# Effective jump conditions for a thin interlayer

## Conventions and premises

A plane layer of thickness $d$ occupies $0<z<d$. Medium 1 fills $z<0$, medium 2 fills $z>d$, and the unit normal $\mathbf n=\hat{\mathbf z}$ points from medium 1 to medium 2. $T$ is the temperature measured from a uniform reference, $\mathbf q$ is the heat flux density, and $q_n=\mathbf n\cdot\mathbf q$.

1. Fourier's law holds everywhere. Media 1 and 2 are isotropic with conductivities $k_1,k_2$ and heat capacities per volume $C_1,C_2$. The layer has conductivity $k_n$ along the normal, $k_t$ in every direction along the plane, and heat capacity per volume $C$. All these coefficients are positive constants.
2. There are no heat sources inside the layer or on the contact planes.
3. Temperature is continuous at each contact plane. Within each material the fields are smooth up to its boundary.

The superscript $-$ marks a value at the face $z=0$, and $+$ marks a value at the face $z=d$, both at the same in-plane position $\mathbf s=(x,y)$. For a quantity $f$,
$$[f]=f^+-f^-,\qquad \bar f=\tfrac12\,(f^++f^-),\qquad \langle f\rangle=\frac1d\int_0^d f\,dz .$$
$\nabla_s^2=\partial_x^2+\partial_y^2$ is the surface Laplacian. In the effective description the slab is removed and its two faces are identified. Media 1 and 2 are not extended into the space of the slab, except in statement S5.

## Statements

**S1. Ideal contact.** Where two media touch directly, $T$ and $\mathbf n\cdot k\nabla T$ are continuous. If $\theta_1,\theta_2$ are the angles between the flux lines and the normal in two isotropic media, and neither the normal nor the tangential flux vanishes, then
$$\frac{\tan\theta_1}{\tan\theta_2}=\frac{k_1}{k_2}.$$

**S2. Integral balances.** For the layer,
$$[T]=-\frac{d}{k_n}\langle q_n\rangle,\qquad [q_n]=d\,\bigl(k_t\nabla_s^2-C\,\partial_t\bigr)\langle T\rangle .$$

**S3. One mode.** Let the fields vary as $e^{i\boldsymbol\kappa\cdot\mathbf s+i\omega t}$ with real $\boldsymbol\kappa$ and $\omega$, and write $\kappa=|\boldsymbol\kappa|$. Define
$$R=\frac{d}{k_n},\qquad Y=d\,(k_t\kappa^2+i\omega C),\qquad \mu^2=RY,\qquad \varphi=\frac{\tanh(\mu/2)}{\mu/2},$$
with $\varphi=1$ at $\mu=0$. Then
$$[T]=-\varphi R\,\bar q_n,\qquad [q_n]=-\varphi Y\,\bar T .$$

**S4. Thin layer.** For a finite sum of modes with bounded face amplitudes, fixed coefficients and $d\to0$, the leading-order conditions are
$$T^+-T^-=-\frac{d}{k_n}\,q_n,\qquad q_n^+-q_n^-=k_t d\,\nabla_s^2T-C d\,\partial_tT .$$
If $q_n$ and $T$ on the right are the face means, the error is $O(d^3)$. If they are taken at one face, it is $O(d^2)$. Two limits keep one condition each:

- *Resistive sheet:* $d\to0$ at fixed $R=d/k_n$, with $k_td\to0$ and $Cd\to0$. Then $[T]=-R\,q_n$ and $[q_n]=0$.
- *Conductive sheet:* $d\to0$ at fixed $K=k_td$ and $H=Cd$, with $R\to0$. Then $[T]=0$ and $[q_n]=K\nabla_s^2T-H\,\partial_tT$.

**S5. Media extended to the midplane.** Suppose instead that media 1 and 2 are continued to $z=d/2$ as smooth solutions of their own heat equations, with derivatives bounded as $d\to0$. The jumps between the continued fields are, up to $O(d^2)$ at fixed coefficients,
$$[T]_m=-d\left(\frac1{k_n}-\frac1{2k_1}-\frac1{2k_2}\right)q_n,$$
$$[q_n]_m=d\left(k_t-\frac{k_1+k_2}2\right)\nabla_s^2T-d\left(C-\frac{C_1+C_2}2\right)\partial_tT .$$

## Proofs

### Proof of S1

Continuity of $T$ is premise 3. For the flux, take a flat box of height $2h$ and fixed base area that encloses part of the contact plane. Energy conservation equates the rate of change of its heat content to the net inflow. The heat content changes at a rate proportional to $h$, because $\partial_tT$ is bounded, and the flow through the side walls is also proportional to $h$. As $h\to0$, the flows through the two bases must balance. Since the base is arbitrary, $q_{n}$ is the same on both sides. With $q_n=-\mathbf n\cdot k\nabla T$, this is the continuity of $\mathbf n\cdot k\nabla T$.

Because $T$ agrees on the two sides at every point of the plane, its derivatives along the plane agree as well. The tangential fluxes therefore satisfy
$$\frac{\mathbf q_{t1}}{k_1}=\frac{\mathbf q_{t2}}{k_2}.$$
They are parallel, so both flux lines lie in one plane with the normal. Dividing the magnitudes by the common normal flux and using $\tan\theta=|\mathbf q_t|/|q_n|$ gives $\tan\theta_1/k_1=\tan\theta_2/k_2$, which is S1.

### Proof of S2

Inside the layer, Fourier's law along the normal and energy conservation read
$$\partial_zT=-\frac{q_n}{k_n},\qquad \partial_zq_n=k_t\nabla_s^2T-C\,\partial_tT .$$
The second equation is $C\,\partial_tT=-\nabla\cdot\mathbf q$ with the tangential part of the divergence written as $-k_t\nabla_s^2T$. Integrate both from $z=0$ to $z=d$. On the left stand the differences between the faces. On the right, $k_n$, $k_t$ and $C$ are constant, and the derivatives with respect to $\mathbf s$ and $t$ can be taken outside the integral because the fields are smooth. This gives S2.

By S1, $T$ and $q_n$ at the layer's faces equal the values in the adjoining media. The jumps in S2 therefore connect the fields of media 1 and 2.

### Proof of S3

For one mode, $\nabla_s^2\to-\kappa^2$ and $\partial_t\to i\omega$. With the scaled coordinate $\zeta=z/d-\tfrac12$, which runs from $-\tfrac12$ to $\tfrac12$, the layer equations become
$$\frac{dT}{d\zeta}=-R\,q_n,\qquad \frac{dq_n}{d\zeta}=-Y\,T .$$
Eliminating $q_n$ gives $d^2T/d\zeta^2=\mu^2T$. For $\mu\ne0$ the general solution is
$$T=a\cosh\mu\zeta+b\sinh\mu\zeta,\qquad q_n=-\frac{\mu}{R}\,\bigl(a\sinh\mu\zeta+b\cosh\mu\zeta\bigr).$$

In the face means the odd terms cancel:
$$\bar T=a\cosh\frac\mu2,\qquad \bar q_n=-\frac{\mu}{R}\,b\cosh\frac\mu2 .$$
In the thickness averages the odd terms cancel too, and $\int_{-1/2}^{1/2}\cosh\mu\zeta\,d\zeta=(2/\mu)\sinh(\mu/2)$. Hence
$$\langle T\rangle=\frac{2a}{\mu}\sinh\frac\mu2=\varphi\,\bar T,\qquad \langle q_n\rangle=-\frac{2b}{R}\sinh\frac\mu2=\varphi\,\bar q_n .$$

The division by $\cosh(\mu/2)$ is allowed. This function vanishes only if $\mu^2$ is a negative real number, whereas $\operatorname{Re}\mu^2=Rd\,k_t\kappa^2\ge0$. The sign chosen for $\mu$ does not matter, because $\varphi$ is even in $\mu$. For $\mu=0$ we have $Y=0$, so $q_n$ is constant and $T$ is linear in $\zeta$. Thickness averages then equal face means, in agreement with $\varphi=1$.

Inserting the averages into S2 gives
$$[T]=-R\langle q_n\rangle=-\varphi R\,\bar q_n,\qquad [q_n]=-Y\langle T\rangle=-\varphi Y\,\bar T,$$
which is S3.

### Proof of S4

The series $\tanh u=u-u^3/3+O(u^5)$ with $u=\mu/2$ gives
$$\varphi=1-\frac{\mu^2}{12}+O(\mu^4).$$
At fixed coefficients, $R$ and $Y$ are proportional to $d$, so $\mu^2=RY$ is proportional to $d^2$. Replacing $\varphi$ by 1 in S3 then changes each jump by $O(d^3)$, while the terms kept have coefficients proportional to $d$.

The result for one mode is
$$[T]=-R\,\bar q_n,\qquad [q_n]=-d\,(k_t\kappa^2+i\omega C)\,\bar T .$$
Replacing $-\kappa^2$ by $\nabla_s^2$ and $i\omega$ by $\partial_t$ removes the reference to a particular mode. The conditions are linear, so they add up for a finite sum of modes.

Now take the right-hand sides at one face instead of using the mean. Since $\bar T-T^-=[T]/2$, the flux jump changes by
$$Y\,\frac{[T]}2=-\frac{\varphi\mu^2}{2}\,\bar q_n$$
in magnitude and order. In the same way, replacing $\bar q_n$ by $q_n^-$ changes the temperature jump by a term of magnitude $|\varphi\mu^2\bar T|/2$. Both changes are $O(d^2)$. The same bounds hold for the face $+$, because $T^+-\bar T=[T]/2$ and $q_n^+-\bar q_n=[q_n]/2$.

In the resistive limit $R$ is fixed and $Y\to0$. In the conductive limit $Y=K\kappa^2+i\omega H$ is fixed and $R\to0$. In both cases $\mu^2=RY\to0$ and $\varphi\to1$. With bounded face values, S3 reduces to $[T]=-R\,q_n$, $[q_n]=0$ in the first case and to $[T]=0$, $[q_n]=-YT$ in the second. Returning from the mode to derivatives gives the two sheet conditions.

### Proof of S5

Let the subscript $m$ denote a continued field at $z=d/2$. Medium 1 is continued forward by $d/2$ and medium 2 backward by $d/2$. With $\partial_zT=-q_n/k_j$ in medium $j$, Taylor's theorem gives, up to $O(d^2)$,
$$T_{1m}=T^--\frac{d}{2k_1}q_n,\qquad T_{2m}=T^++\frac{d}{2k_2}q_n .$$
Subtracting, and inserting $[T]=-(d/k_n)q_n$ from S4, gives the first formula.

For the flux, the heat equation in medium $j$ is $\partial_zq_n=k_j\nabla_s^2T-C_j\partial_tT$. Therefore
$$q_{1m}=q_n^-+\frac d2\,(k_1\nabla_s^2-C_1\partial_t)T,\qquad q_{2m}=q_n^+-\frac d2\,(k_2\nabla_s^2-C_2\partial_t)T .$$
Subtracting and inserting the flux jump from S4 gives the second formula. Differences between the face values of $T$ and $q_n$ are $O(d)$ and enter multiplied by $d$, so they belong to the stated error. If all three materials are identical, both jumps vanish at order $d$.

## Numerical illustration: an aluminium transducer film on sapphire

**Model.** An Al film of thickness $d=$ 80 nm lies on a sapphire half-space at 300 K. Contact between them is ideal. Heat is absorbed at the outer film face $z=0$, and its flux contains the component $q_0\cos\kappa x\cos\omega t$ with $q_0=$ 100 W/mm². The in-plane period is $2\pi/\kappa=$ 5000 nm and the time period is $2\pi/\omega=$ 100 ns. The problem is linear, so this component can be treated by itself. Its spatial part is a sum of the modes $\pm\kappa$, which have the same $R$ and $Y$.

Sapphire is modelled as isotropic with the compiled lattice conductivity $k_2=$ 30 W/(m K) (Toher 2017). The remaining parameters are assumed: an isotropic film conductivity $k_n=k_t=$ 200 W/(m K), a film heat capacity $C=$ 2.4 J/(cm³ K), and a sapphire heat capacity $C_2=$ 3 J/(cm³ K). The results below are therefore those of the model.

**Film parameters.** The definitions give

- $R=d/k_n=$ 4.00 × 10⁻¹⁰ m² K/W,
- $K=k_td=$ 1.60 × 10⁻⁵ W/K,
- $H=Cd=$ 0.192 J/(m² K),
- $|\mu^2|=|RY|=$ 0.0112.

**Sapphire.** Write $T=\operatorname{Re}[\hat T(z)e^{i\omega t}]\cos\kappa x$, and likewise for the normal flux. From here on, $T^\pm$ and $q^\pm$ denote complex amplitudes. In the half-space the decaying solution is $\hat T=T^+e^{-p(z-d)}$. The heat equation requires
$$p^2=\kappa^2+\frac{i\omega C_2}{k_2},\qquad \operatorname{Re}p>0,$$
so that $q^+=ZT^+$ with $Z=k_2p$.

**Solution with both jumps.** At the outer face $q^-=q_0$. With face means, S4 becomes
$$T^+-T^-=-\frac R2\,(q_0+ZT^+),\qquad ZT^+-q_0=-\frac Y2\,(T^++T^-).$$
The first equation gives $T^-=T^++\tfrac R2(q_0+ZT^+)$. Inserting this into the second yields
$$ZT^+-q_0=-YT^+-\frac{RY}{4}\,(q_0+ZT^+),$$
and collecting terms gives
$$T^+=\frac{q_0\,(1-RY/4)}{Z\,(1+RY/4)+Y}.$$

Setting $R=0$ at fixed $Y$ gives the conductive sheet, $T^+=T^-=q_0/(Z+Y)$. Replacing $R$ by $\varphi R$ and $Y$ by $\varphi Y$ gives the solution without expansion in $d$, by S3.

| Description of the film | $\lvert T^-\rvert$ (K) | $\lvert T^+\rvert$ (K) | $\lvert q^+\rvert/q_0$ |
|---|---|---|---|
| Conductive sheet | 0.96268 | 0.96268 | 0.73509 |
| Both jumps (S4) | 0.98671 | 0.95852 | 0.73192 |
| Without expansion (S3) | 0.98693 | 0.95875 | 0.73210 |

The complex amplitude $q^+$ differs from the S3 value by a relative amount of 0.00461 for the conductive sheet and 2.58 × 10⁻⁴ for both jumps. In this model, including the temperature jump reduces the error in $q^+$ to less than a tenth. The flux amplitude entering the sapphire is smaller than the absorbed amplitude, and the difference $q_0-q^+=Y\langle T\rangle$ is the heat stored in the film and conducted along it.

The plot below shows these two relative differences from the S3 value of $q^+$ as the film thickness $d$ varies, with the in-plane period held at 5000 nm, the time period at 100 ns, and the material parameters unchanged. Both errors shrink as the film gets thinner, but the error with both jumps is the smaller one throughout the plotted range and falls more steeply.

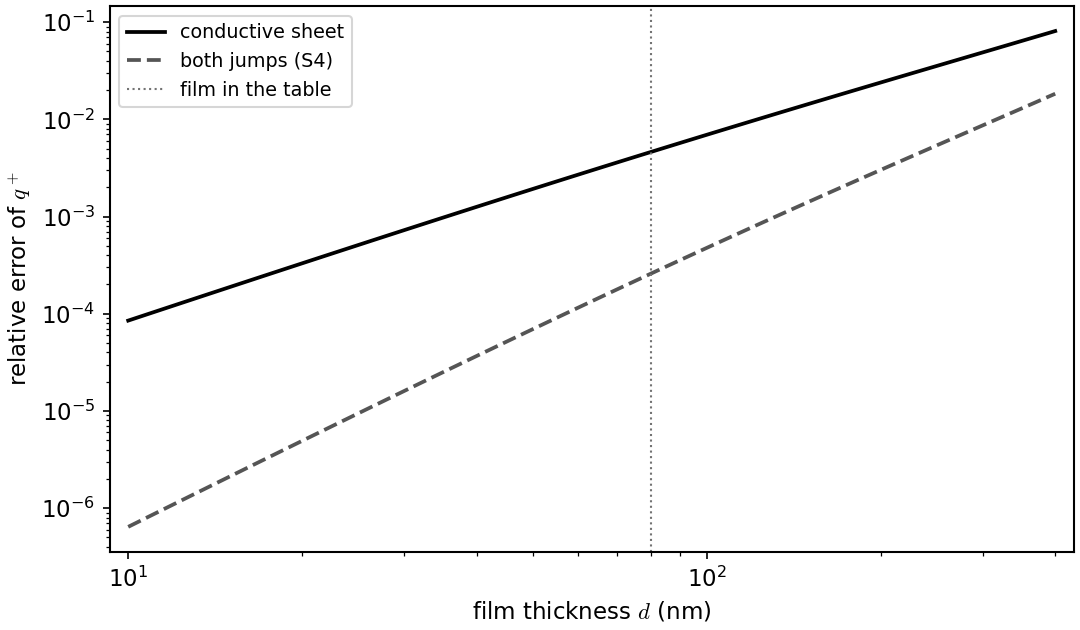

